Rate bandwidth of a gyroscope with split modes and open-loop readout

Result

A vibratory gyroscope has a drive mode of angular frequency ω_d and a sense mode of angular frequency ω_s > ω_d. The mode split is D = ω_s − ω_d. The input is a rate Ω(t) = Ω₀ cos(at) with 0 < a < D, and the output is demodulated with a reference of fixed phase. For vanishing damping and D much smaller than ω_s + ω_d, the output amplitude divided by its value for a constant rate Ω₀ is

G = 1/(1 − r²), r = a/D. (1)

A rise of 3 dB means here an amplitude ratio of √2. It is reached at

a₃ = D √(1 − 1/√2) = 0.5412 D. (2)

For a vacuum-packaged silicon-on-insulator gyroscope with a split of 60 Hz, the bandwidth is 32.5 Hz. The symbols a, D and ω are angular frequencies. Values in hertz are these divided by 2π, which leaves r unchanged.

Model and conventions

A proof mass moves in the plane of the chip, with displacement x in the drive mode and y in the sense mode. Both modes carry the same mass, and the chip turns about the normal to the plane. The drive loop holds x = X sin(ω_d t) at constant X. In the frame of the chip, the Coriolis acceleration along y is −2(dx/dt)Ω(t) = βΩ(t) cos(ω_d t), with β = −2Xω_d. Both derivations take this as the sole forcing of the sense mode; the last section examines the Euler acceleration −(dΩ/dt)x.

The readout multiplies y by 2 cos(ω_d t) and passes the product through a low-pass filter. The filter has unit gain at the frequency a and removes components at 2ω_d ± a. Its output is called z. The sum of the mode frequencies is S = ω_s + ω_d.

First derivation: two sidebands in the steady state

The undamped sense mode obeys

d²y/dt² + ω_s² y = βΩ₀ cos(at) cos(ω_d t). (3)

The product of cosines splits into two forces of equal amplitude at the sideband frequencies ω_d + a and ω_d − a:

cos(at) cos(ω_d t) = ½ cos[(ω_d + a)t] + ½ cos[(ω_d − a)t].

An undamped oscillator driven at frequency ω responds with the factor 1/(ω_s² − ω²). The forced solution is therefore

y = ½βΩ₀ {H₊ cos[(ω_d + a)t] + H₋ cos[(ω_d − a)t]}, (4)

H₊ = 1/[ω_s² − (ω_d + a)²] = 1/[(D − a)(S + a)],
H₋ = 1/[ω_s² − (ω_d − a)²] = 1/[(D + a)(S − a)].

Multiplication by 2 cos(ω_d t) turns each sideband into a component at a and one near 2ω_d. The filter keeps the first, and both sidebands contribute to it with the same sign:

z = ½βΩ₀ (H₊ + H₋) cos(at). (5)

Over a common denominator, the numerator of H₊ + H₋ is

(D + a)(S − a) + (D − a)(S + a) = 2(DS − a²),

so that

z = βΩ₀ cos(at) (DS − a²)/[(D² − a²)(S² − a²)]. (6)

A constant rate corresponds to a = 0 and gives z = βΩ₀/(DS). The ratio of the two amplitudes is

G = [1/(1 − r²)] · [1 − a²/(DS)]/[1 − a²/S²]. (7)

The second factor is below 1, because S > D makes a²/(DS) larger than a²/S². It is above 1 − a²/(DS), and hence above 1 − D/S, because a < D. As D/S tends to zero at fixed r, the second factor tends to 1 and equation (1) follows.

The derivative dG/dr = 2r/(1 − r²)² of equation (1) is positive for 0 < r < 1. The gain thus rises steadily from 1 and crosses √2 once in this interval. Setting 1 − r² = 1/√2 gives equation (2).

Setting G = √2 in equation (1) picks out the point where the gain curve meets the horizontal line in the figure, which shows G against r for vanishing damping and vanishing D/S. The crossing lies at r = 0.5412, marked by the vertical line. The curve is nearly flat at small r and already climbs steeply where it crosses.

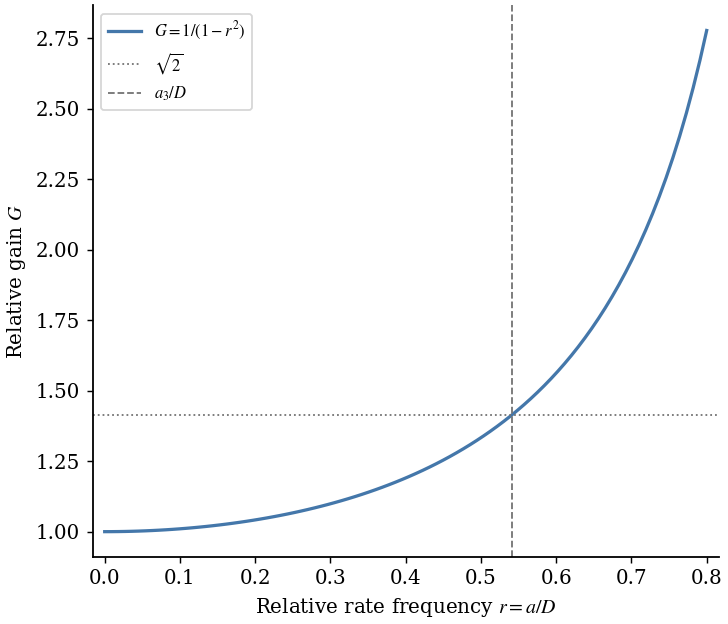

Equation (1) gives the following values for the split of 60 Hz.

Rate frequency (Hz)   Gain G   Rise (dB)
10   1.03   0.245
20   1.12   1.02
30   1.33   2.50
40   1.80   5.11

Second derivation: the memory of past rate

This derivation works in time and treats the rate as a succession of short pulses. Each pulse starts a free vibration of the sense mode at ω_s, and the readout compares that vibration with the reference at ω_d. The contribution of each pulse to the output then contains an oscillation at the difference frequency D.

Let free vibrations decay as exp(−γt), with γ > 0, and let ω_s denote the frequency of the damped free vibration. The equation of motion is

d²y/dt² + 2γ dy/dt + (ω_s² + γ²)y = βΩ(t) cos(ω_d t). (8)

A unit impulse of acceleration produces the displacement exp(−γτ) sin(ω_s τ)/ω_s after a delay τ. Superposing the responses to the whole past gives

y(t) = (β/ω_s) ∫₀^∞ exp(−γτ) sin(ω_s τ) Ω(t − τ) cos[ω_d(t − τ)] dτ. (9)

The readout multiplies this by 2 cos(ω_d t), and

2 cos(ω_d t) cos[ω_d(t − τ)] = cos(ω_d τ) + cos(2ω_d t − ω_d τ).

For a rate of frequency a, the last term yields components at 2ω_d ± a, which the filter removes. In the remaining term,

sin(ω_s τ) cos(ω_d τ) = ½ sin(Dτ) + ½ sin(Sτ).

The filtered output is therefore a weighted sum over past rates:

z(t) = [β/(2ω_s)] ∫₀^∞ exp(−γτ) [sin(Dτ) + sin(Sτ)] Ω(t − τ) dτ. (10)

Consider the difference-frequency term first. With Ω(t − τ) = Ω₀[cos(at) cos(aτ) + sin(at) sin(aτ)], two integrals are needed:

C = ∫₀^∞ exp(−γτ) sin(Dτ) cos(aτ) dτ
= ½ {(D + a)/[γ² + (D + a)²] + (D − a)/[γ² + (D − a)²]},

B = ∫₀^∞ exp(−γτ) sin(Dτ) sin(aτ) dτ
= ½ {γ/[γ² + (D − a)²] − γ/[γ² + (D + a)²]}.

For a ≠ D, letting γ tend to zero gives

C → ½[1/(D + a) + 1/(D − a)] = D/(D² − a²), B → 0. (11)

The difference-frequency term then has no component in sin(at). The sum-frequency term follows from the same integrals with D replaced by S, and contributes S/(S² − a²). Its ratio to the difference-frequency term is

(D/S)(1 − r²)/(1 − a²/S²) ≤ D/S, (12)

because a²/S² ≤ r². This ratio vanishes as D/S tends to zero. What remains is

z = [βΩ₀/(2ω_s)] · D/(D² − a²) · cos(at). (13)

At a = 0 the amplitude factor D/(D² − a²) becomes 1/D. Division by this value gives D²/(D² − a²) = 1/(1 − r²), which is equation (1). The condition D²/(D² − a²) = √2 gives a² = D²(1 − 1/√2), which is equation (2).

The two derivations also agree before D/S is taken to zero. Since D + S = 2ω_s,

[D/(D² − a²) + S/(S² − a²)]/(2ω_s) = (DS − a²)/[(D² − a²)(S² − a²)],

and the right-hand side is the factor in equation (6).

What each derivation assumes

Both derivations assume a linear sense mode without force feedback, a drive motion of constant amplitude and frequency, and the stated filter. Both take the Coriolis acceleration as the sole forcing and use D much smaller than S in the last step.

The first derivation sets the damping to zero at the outset and selects the forced solution. It therefore assumes that no free vibration at ω_s is present. Equation (4) is then an exact solution of equation (3), and the smallness of D/S enters at equation (7).

The second derivation assumes superposition and a rate that has acted for a time much longer than 1/γ. Damping removes the free vibration left from the start, and γ is taken to zero afterwards. The absence of that vibration is thus a result of the order of the limits. The smallness of D/S enters when the sum-frequency term is dropped.

The size of the omitted effects can be calculated for a model device with an assumed drive frequency of 10000 Hz and an assumed sense quality factor Q = ω_s/(2γ) of 20000. For this model D/S is 0.00299.

Finite mode frequencies. Solving equation (7) for G = √2 gives a bandwidth of 32.51 Hz, compared with 32.47 Hz from equation (2).

Euler acceleration. For the sinusoidal rate, −(dΩ/dt)x equals −[aβΩ₀/(2ω_d)] sin(at) sin(ω_d t). Added to the Coriolis acceleration, it multiplies the upper sideband force by 1 + a/(2ω_d) and the lower one by 1 − a/(2ω_d). With these weights on H₊ and H₋, the bandwidth of the undamped model is 32.47 Hz.

Damping. At finite γ, the difference-frequency term of equation (10) has the relative amplitude

(D² + γ²)/|D² + (γ + ia)²|,

where i is the imaginary unit. Setting it equal to √2 and squaring gives a quadratic equation for a². Its smaller root is

a² = D² − γ² − √[(D² − γ²)² − ½(D² + γ²)²]. (14)

The model then has a bandwidth of 32.47 Hz. For γ = 0, equation (14) reduces to equation (2).

Reference phase. Both derivations use a reference aligned with the response to a constant rate. If the reference is 2 cos(ω_d t + θ) instead, with cos θ ≠ 0, the filtered output of the first derivation becomes

z = ½βΩ₀[(H₊ + H₋) cos θ cos(at) + (H₊ − H₋) sin θ sin(at)].

In the limit of small D/S, the ratio (H₊ − H₋)/(H₊ + H₋) is r. The amplitude relative to that for a constant rate is then

√(1 + r² tan²θ)/(1 − r²). (15)

For sin θ ≠ 0 and 0 < r < 1 this exceeds equation (1), so a phase error lowers the frequency at which the response has risen by 3 dB. Equation (2) therefore belongs to the aligned reference, θ = 0.